# Appendix: The constant Jacobian in link-atom force projection

## Conventions and the projected forces

A covalent bond joins a quantum atom Q to a classical atom M. In the quantum calculation a link atom L saturates Q. With

$$\mathbf s=\mathbf R_M-\mathbf R_Q,\qquad R=|\mathbf s|,\qquad \mathbf e=\mathbf s/R,$$

the link atom is placed at $\mathbf R_L=\mathbf R_Q+\mathbf u(\mathbf s)$. Two placements are considered:

- fixed ratio: $\mathbf u=g\,\mathbf s$ with constant $g$;
- fixed length: $\mathbf u=d\,\mathbf e$ with constant $d$.

Vectors are columns. The force $\mathbf F_L=-\partial E/\partial\mathbf R_L$ is taken from the quantum energy $E$ with all other quantum coordinates held. Let $A_{ab}=\partial u_a/\partial s_b$. The chain rule adds the forces

$$\Delta\mathbf F_M=A^{T}\mathbf F_L,\qquad \Delta\mathbf F_Q=(I-A^{T})\mathbf F_L .$$

For fixed ratio $A=gI$. For fixed length

$$A=\frac dR\,P,\qquad P=I-\mathbf e\mathbf e^{T}.$$

The two added forces sum to $\mathbf F_L$, so the total force is conserved. Their torque about the origin is $\mathbf R_Q\times\mathbf F_L+\mathbf s\times A^T\mathbf F_L$. In both placements $\mathbf s\times A^{T}\mathbf F_L=\mathbf u\times\mathbf F_L$, because the part of the force along $\mathbf e$ has no cross product with $\mathbf s$. The torque is therefore $\mathbf R_L\times\mathbf F_L$, as before projection. Since $\mathbf R_L$ is a function of $\mathbf R_Q$ and $\mathbf R_M$, it adds no degree of freedom.

## Where the assumption enters

The assumption examined here is that the link position is linear in the host positions, so that its Jacobian is constant. The forces above do not need it. The Hessian rule $J^THJ$ does.

Let $x_a$ be the coordinates of the quantum calculation, including those of L, and let $X_i$ be the coordinates of the real atoms. With $J_{ai}=\partial x_a/\partial X_i$, $H_{ab}=\partial^2E/\partial x_a\partial x_b$ and $F_a=-\partial E/\partial x_a$, two differentiations of $E(x(X))$ give

$$K_{ij}=\sum_{ab}J_{ai}H_{ab}J_{bj}-\sum_a F_a\frac{\partial^2x_a}{\partial X_i\,\partial X_j}.$$

The last sum vanishes for fixed ratio, where every $x_a$ is linear in the $X_i$. For fixed length the coordinates of the real quantum atoms are still linear, and the three coordinates of L contribute.

## The correction for fixed length

Differentiating $A_{ab}=(d/R)(\delta_{ab}-e_ae_b)$ once more, with $\partial e_a/\partial s_c=(\delta_{ac}-e_ae_c)/R$, gives

$$\frac{\partial^2u_a}{\partial s_b\,\partial s_c}=-\frac d{R^2}\left(e_c\delta_{ab}+e_b\delta_{ac}+e_a\delta_{bc}-3e_ae_be_c\right).$$

Split the link force into $\mathbf F_L=F_\parallel\mathbf e+\mathbf F_\perp$, where $F_\parallel>0$ points from Q to M. Contraction with $-F_{L,a}$ then yields

$$C=\frac d{R^2}\left(F_\parallel P+\mathbf F_\perp\mathbf e^{T}+\mathbf e\,\mathbf F_\perp^{T}\right).$$

Because $\mathbf s$ is the difference of two positions, the full Hessian is

$$K=J^THJ+\begin{pmatrix}C&-C\\-C&C\end{pmatrix},$$

with the added block in the order (Q, M) and zeros for all other atoms. The correction is linear in $\mathbf F_L$, and no further term enters the second derivative. Differentiating the projected forces themselves produces both parts, by the product rule applied to $A^T\mathbf F_L$.

The rows of the added block sum to zero, so a rigid translation is unaffected. A rigid rotation is affected. Take a stationary geometry of an isolated system whose total energy is rotationally invariant. Its complete Hessian gives zero curvature for an infinitesimal rotation. For a rotation vector $\boldsymbol\omega$ perpendicular to $\mathbf e$, the change of $\mathbf s$ is $\boldsymbol\omega\times\mathbf s$, and

$$(\boldsymbol\omega\times\mathbf s)^TC\,(\boldsymbol\omega\times\mathbf s)=d\,F_\parallel\,\omega^2 .$$

Leaving out $C$ thus gives this rotation the false curvature $-dF_\parallel\omega^2$.

## Size at a cut silicon bond

Consider a model of a Si–Si bond cut at the edge of a quantum cluster in a silicon channel. Q and M are silicon and L is hydrogen. All other atoms and Q are held, and M moves in one plane. The link energy is assumed to be

$$E=\tfrac12k_s(|\mathbf u|-d_0)^2+\tfrac12k_\theta\theta^2,$$

where $\theta$ is the angle of $\mathbf u$ from a fixed axis in that plane. The parameters are all assumed:

| Quantity | Value |
|---|---|
| Si–Si distance $R$ | 2.4 Å |
| imposed link length $d$ | 1.50 Å |
| link length of lowest stretch energy $d_0$ | 1.48 Å |
| stretch constant $k_s$ | 18 eV/Å² |
| angular constant $k_\theta$ | 4 eV/rad² |

The imposed length differs from $d_0$, which leaves the axial force

$$F_\parallel=-k_s(d-d_0),$$

equal to −0.360 eV/Å. At $\theta=0$ the transverse force vanishes. The second derivative of $E$ for a transverse displacement of L is $k_\theta/d^2+k_s(d-d_0)/d$. Its second part arises because a transverse displacement at fixed axial coordinate lengthens the link. Projection multiplies the sum by $(d/R)^2$, so the two contributions to the transverse stiffness of M are

$$K_{\rm proj}=\frac{k_\theta+k_s\,d\,(d-d_0)}{R^2},\qquad C_\perp=-\frac{k_s\,d\,(d-d_0)}{R^2}.$$

Their sum is $k_\theta/R^2$. The stretch constant cancels, as it must, since the fixed length keeps the stretch energy constant.

| Contribution | Stiffness (eV/Å²) |
|---|---|
| $J^THJ$ alone | 0.788 |
| correction $C_\perp$ | −0.0938 |
| full Hessian | 0.694 |

Without the correction the stiffness is too high by the fraction

$$\varepsilon=\frac{k_s\,d\,(d-d_0)}{k_\theta},$$

which is 13.5 % in this model. If this energy alone restores M, the harmonic frequency is proportional to the square root of the stiffness and comes out too high by 6.54 %. To keep the stiffness error at 1 % with the same $d$, $k_s$ and $k_\theta$, the offset $d-d_0$ would have to be 0.00148 Å. In an isolated system with the same $d$ and $F_\parallel$, the false rotational curvature is 0.540 eV/rad².

The imposed link length $d$ is varied in the plot of the transverse stiffness of M at $\theta=0$, with $R$ = 2.4 Å, $d_0$ = 1.48 Å, $k_s$ = 18 eV/Å² and $k_\theta$ = 4 eV/rad² held fixed. The stiffness from $J^THJ$ alone rises with $d$ and crosses the constant value of the full Hessian at $d=d_0$, so that leaving out the correction makes M too soft for shorter links and too stiff for longer ones.

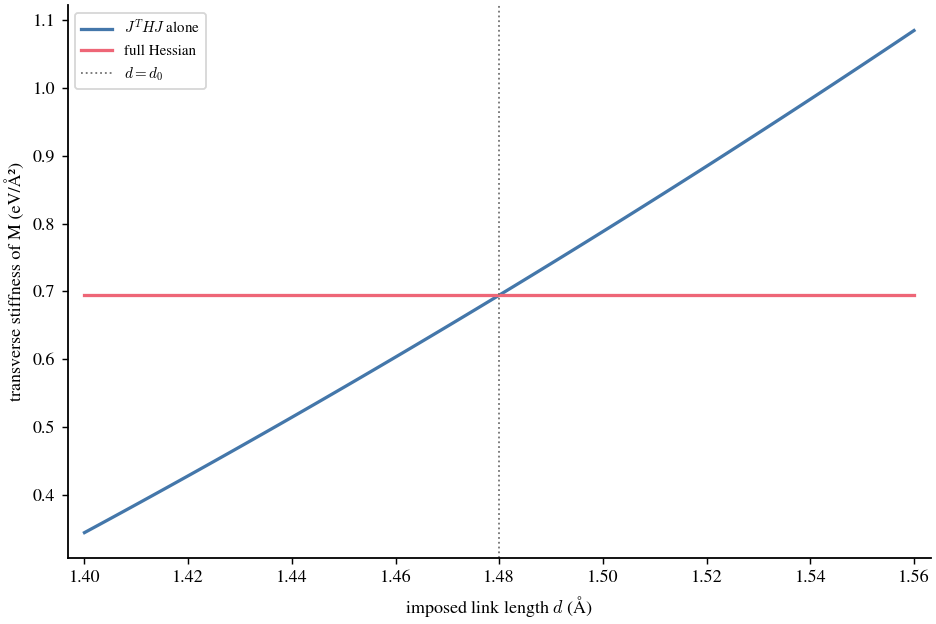

Away from $\theta=0$ the transverse force $-k_\theta\theta/d$ also enters. Let $\mathbf t$ be the in-plane unit vector along increasing $\theta$. Since $A\mathbf e=0$, the product $A^THA$ has no element between $\mathbf e$ and $\mathbf t$. The correction supplies the whole coupling between stretching and swinging the Si–Si bond:

$$\mathbf e^TK_{MM}\,\mathbf t=-\frac{k_\theta\theta}{R^2}.$$

At an assumed angle of 0.1 rad it equals −0.0694 eV/Å². Relative to the full transverse stiffness its magnitude is $|\theta|$, independent of the offset $d-d_0$. Choosing $d=d_0$ therefore removes the stiffness error of this model but leaves the coupling error at every nonzero angle.